\section*{A six-state donor as a thermometer}

\textbf{Problem.} A model of the $1s$ valley-orbit multiplet of a phosphorus donor in silicon has an assumed set of $n=6$ orbital states: a singlet at zero energy, a triplet at an assumed $\Delta_1=12$~meV and a doublet at an assumed $\Delta_2=13$~meV. The energies do not depend on temperature, one electron occupies these six states, and spin is left out. The donor is in canonical equilibrium with a bath at $T=45$~K. All numerical results belong to this model.

\begin{enumerate}
\item[(a)] Find the heat capacity $C$ of one donor.
\item[(b)] Find the largest heat capacity that any spectrum of $n\ge2$ states can have at a given $T$, and compare the donor with it.
\item[(c)] The temperature is estimated from $M=10000$ independent energy readings, each on an equilibrated donor. The estimate $\hat T$ is locally unbiased: at the working temperature its mean obeys $\langle\hat T\rangle=T$ and $d\langle\hat T\rangle/dT=1$. Find its smallest standard deviation $\delta T$, and the number of readings needed for $\delta T=0.2$~K.
\item[(d)] Find $C$ and the smallest $\delta T$ at $T'=20$~K for the same $M$.
\end{enumerate}

\textbf{Student.} Heat capacity measures how much energy the donor takes up. Why should it decide how well I can read a temperature?

\textbf{Lecturer.} Both follow from the response of the populations to $T$. Let $k$ be Boltzmann's constant, list degenerate states separately, and write $y_i=E_i/kT$ for the reduced energy of state $i$. Define
\begin{equation}
p_i=\frac{e^{-y_i}}{Z},\qquad Z=\sum_i e^{-y_i},\qquad u_i=y_i-\langle y\rangle,\qquad V=\langle u^2\rangle ,
\end{equation}
where brackets denote canonical averages. Since $dy_i/dT=-y_i/T$, we have $d\ln Z/dT=\langle y\rangle/T$ and
\begin{equation}\label{eq:score}
\frac{d\ln p_i}{dT}=\frac{u_i}{T}.
\end{equation}
Differentiating the mean energy $U=\sum_i p_iE_i$ and using $\langle u\rangle=0$ gives
\begin{equation}\label{eq:heat}
C=\frac{dU}{dT}=k\sum_i p_i\,y_i u_i=kV=k\left(\langle y^2\rangle-\langle y\rangle^2\right).
\end{equation}

\textbf{Student.} Then part (a) takes three sums. With $kT=3.878$~meV, the reduced gaps are $a=\Delta_1/kT=3.095$ and $b=\Delta_2/kT=3.352$, so
\begin{equation}
\begin{aligned}
Z&=1+3e^{-a}+2e^{-b}=1.206,\\
\langle y\rangle&=\left(3ae^{-a}+2be^{-b}\right)/Z=0.5433,\\
\langle y^2\rangle&=\left(3a^2e^{-a}+2b^2e^{-b}\right)/Z=1.731.
\end{aligned}
\end{equation}
Hence $C=1.436\,k=0.124$~meV/K. But I doubt that part (b) has an answer. Can't I make a variance as large as I like by pushing one state upward?

\textbf{Lecturer.} Its population falls too quickly. A common shift of the energies leaves $V$ unchanged, so put the lowest state at $y=0$, which makes $Z\ge1$. A state sent to infinity drops out of all three sums, because $e^{-y}$, $ye^{-y}$ and $y^2e^{-y}$ tend to zero. Thus $V$ is continuous on the compact set $0\le y_i\le\infty$ and has a maximum there, which is positive. Suppose that $m\le n$ states have finite energy at that maximum. The derivative of $V$ with respect to each of those energies must vanish.

\textbf{Student.} That is $m$ coupled transcendental equations. Why shouldn't their solution be a ladder of different levels?

\textbf{Lecturer.} Each state obeys the same quadratic. Use $\partial p_j/\partial y_i=p_j(p_i-\delta_{ij})$ in $V=\sum_j p_ju_j^2$. The change of $\langle y\rangle$ contributes nothing, since it multiplies $\langle u\rangle=0$, and we get
\begin{equation}
\frac{\partial V}{\partial y_i}=p_i\left(V+2u_i-u_i^2\right)=0
\quad\Longrightarrow\quad u_i=1\pm\sqrt{1+V}.
\end{equation}
A positive variance requires both roots to occur, so the spectrum has two levels. Their reduced gap is $x=2\sqrt{1+V}>2$, which means
\begin{equation}\label{eq:V}
V=\frac{x^2-4}{4}.
\end{equation}
Let $p$ be the total population of the upper level. The condition $\langle u\rangle=0$ reads $p(1+x/2)+(1-p)(1-x/2)=0$, so $p=(x-2)/2x$. With $g$ states below and $m-g$ above, the Boltzmann ratio is $p/(1-p)=re^{-x}$, where $r=(m-g)/g$. Equating the two forms of this ratio and taking logarithms gives
\begin{equation}\label{eq:r}
x+\ln\frac{x-2}{x+2}=\ln r .
\end{equation}

\textbf{Student.} You still have to divide the states between the levels. I would put three below and three above.

\textbf{Lecturer.} That has $r=1$ and gives $x=2.40$ and $C=0.439\,k$, less than the donor has. The left side of Eq.~\eqref{eq:r} runs from $-\infty$ to $\infty$ for $x>2$, with positive slope $x^2/(x^2-4)$. Each $r$ therefore has one root, and both the root and $V$ increase with $r$. The largest $r$ comes from $g=1$ and $m=n$. The best spectrum has one ground state and an $(n-1)$-fold excited level at energy $xkT$, with
\begin{equation}\label{eq:max}
(n-1)e^{-x}=\frac{x-2}{x+2},\qquad \frac{C_{\max}}{k}=\frac{x^2-4}{4}.
\end{equation}
For $n=6$ the root is $x=3.125$. The best gap at 45~K is then 12.12~meV, and $C_{\max}=1.442\,k=0.124$~meV/K.

\textbf{Student.} Our triplet and doublet are split, so the donor misses that optimum.

\textbf{Lecturer.} It does, but the gradient of $V$ vanishes at the optimum, so the loss starts at second order in the displacements of the levels. The numbers give $C/C_{\max}=0.996$.

\textbf{Student.} Would $C_{\max}$ grow in proportion to $n$ if I added states?

\textbf{Lecturer.} No. Equation~\eqref{eq:max} says $x=\ln(n-1)+\ln[(x+2)/(x-2)]$. The last term is positive, so $x$ diverges as $n\to\infty$, and that in turn sends the last term to zero. Consequently
\begin{equation}
\frac{C_{\max}}{k}\sim\frac{(\ln n)^2}{4}\qquad(n\to\infty).
\end{equation}

\textbf{Student.} For part (c), I can process the readings in any way I choose. How can you bound my error without knowing my method?

\textbf{Lecturer.} Let $P$ be the probability of a whole record of $M$ readings, and put $S=d\ln P/dT$. Independence makes $P$ a product, and a level's degeneracy is a constant factor that drops out of the logarithmic derivative. By Eq.~\eqref{eq:score}, $S$ is a sum of $M$ independent terms $u_i/T$, so
\begin{equation}
\langle S\rangle=0,\qquad \langle S^2\rangle=\frac{MV}{T^2}=\frac{MC}{kT^2}.
\end{equation}
Your estimate is a function of the record, so its mean depends on $T$ through $P$. Local unbiasedness then gives
\begin{equation}
1=\frac{d\langle\hat T\rangle}{dT}=\langle\hat T S\rangle=\langle(\hat T-T)S\rangle .
\end{equation}
The Cauchy--Schwarz inequality turns this into $1\le(\delta T)^2\langle S^2\rangle$, which is the Cram\'er--Rao bound:
\begin{equation}\label{eq:CR}
\frac{\delta T}{T}\ge\sqrt{\frac{k}{MC}}\ge\sqrt{\frac{k}{MC_{\max}}}=\frac{2}{\sqrt{M(x^2-4)}}.
\end{equation}

\textbf{Student.} I can beat that by ignoring the data and announcing 45~K every time. My variance is zero.

\textbf{Lecturer.} Your estimate has $d\langle\hat T\rangle/dT=0$, which violates the premise.

\textbf{Student.} Then does any estimate that meets the premise reach the bound?

\textbf{Lecturer.} Choose a calibration temperature $T_0$, average the readings to get $\bar E$, and set
\begin{equation}
\hat T=T_0+\frac{\bar E-U(T_0)}{C(T_0)}.
\end{equation}
At $T=T_0$ its mean is $T_0$ and the slope of its mean is one. By Eq.~\eqref{eq:heat}, a single reading has energy variance $kT^2C$. The variance of $\hat T$ at that temperature is thus $kT^2C/(MC^2)=kT^2/(MC)$, so the first inequality in Eq.~\eqref{eq:CR} becomes an equality.

\textbf{Student.} So for the donor the smallest relative error is $0.834\,\%$, against $0.833\,\%$ for the best six-state spectrum. In temperature units,
\begin{equation}
\delta T=\frac{45\ \mathrm{K}}{\sqrt{10000\times 1.436}}=0.375\ \mathrm{K}.
\end{equation}
Reaching $\delta T=0.2$~K requires $M\ge(k/C)(T/\delta T)^2$, or at least 35247 readings. But in part (d) the colder donor has smaller energy fluctuations. Shouldn't it be the better thermometer?

\textbf{Lecturer.} The error is the energy noise divided by the slope $C$, and here the slope falls by a larger factor than the noise. At 20~K the reduced gaps are $a=6.963$ and $b=7.543$, and the same three sums give $C=0.196\,k=0.0169$~meV/K. The smallest relative error rises to $2.26\,\%$, and the absolute error rises to 0.451~K. The root $x$ of Eq.~\eqref{eq:max} is fixed by $n$, so the best gap is proportional to temperature. To reach $0.833\,\%$ at 20~K with the same number of readings, all five excited states must lie at $xkT'=5.39$~meV.

The donor's heat capacity peaks close to 45~K and has fallen far down its cold flank at $T'=20$~K, as the plot of $C/k$ against bath temperature shows for fixed $\Delta_1=12$~meV and $\Delta_2=13$~meV. The second curve belongs to the best spectrum for $T'$, with its fivefold level held at 5.39~meV, and reaches $C_{\max}/k=1.442$ at $T'$. Since the smallest relative error is $\sqrt{k/MC}$, each spectrum comes close to the six-state limit only near its own peak.

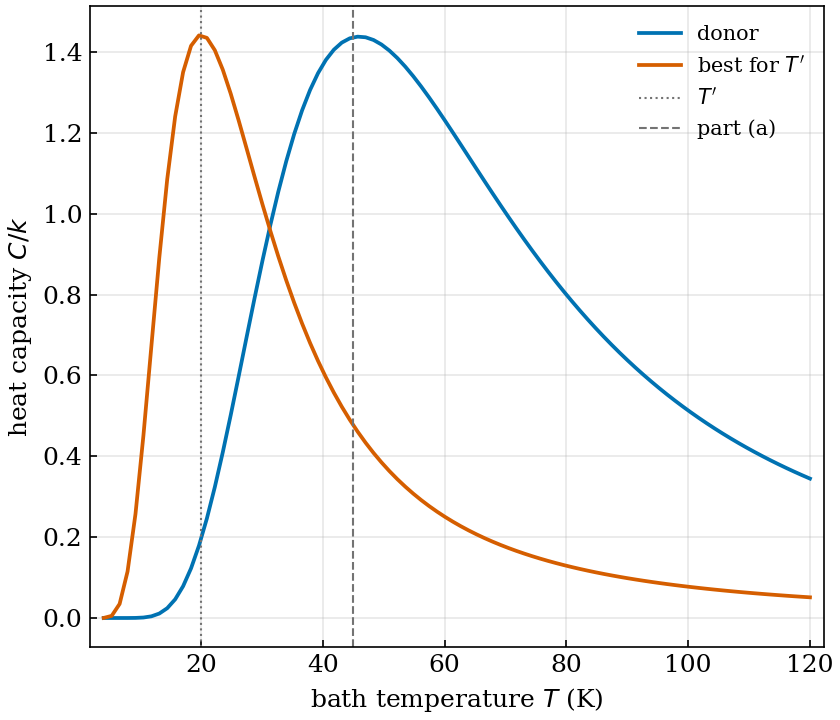

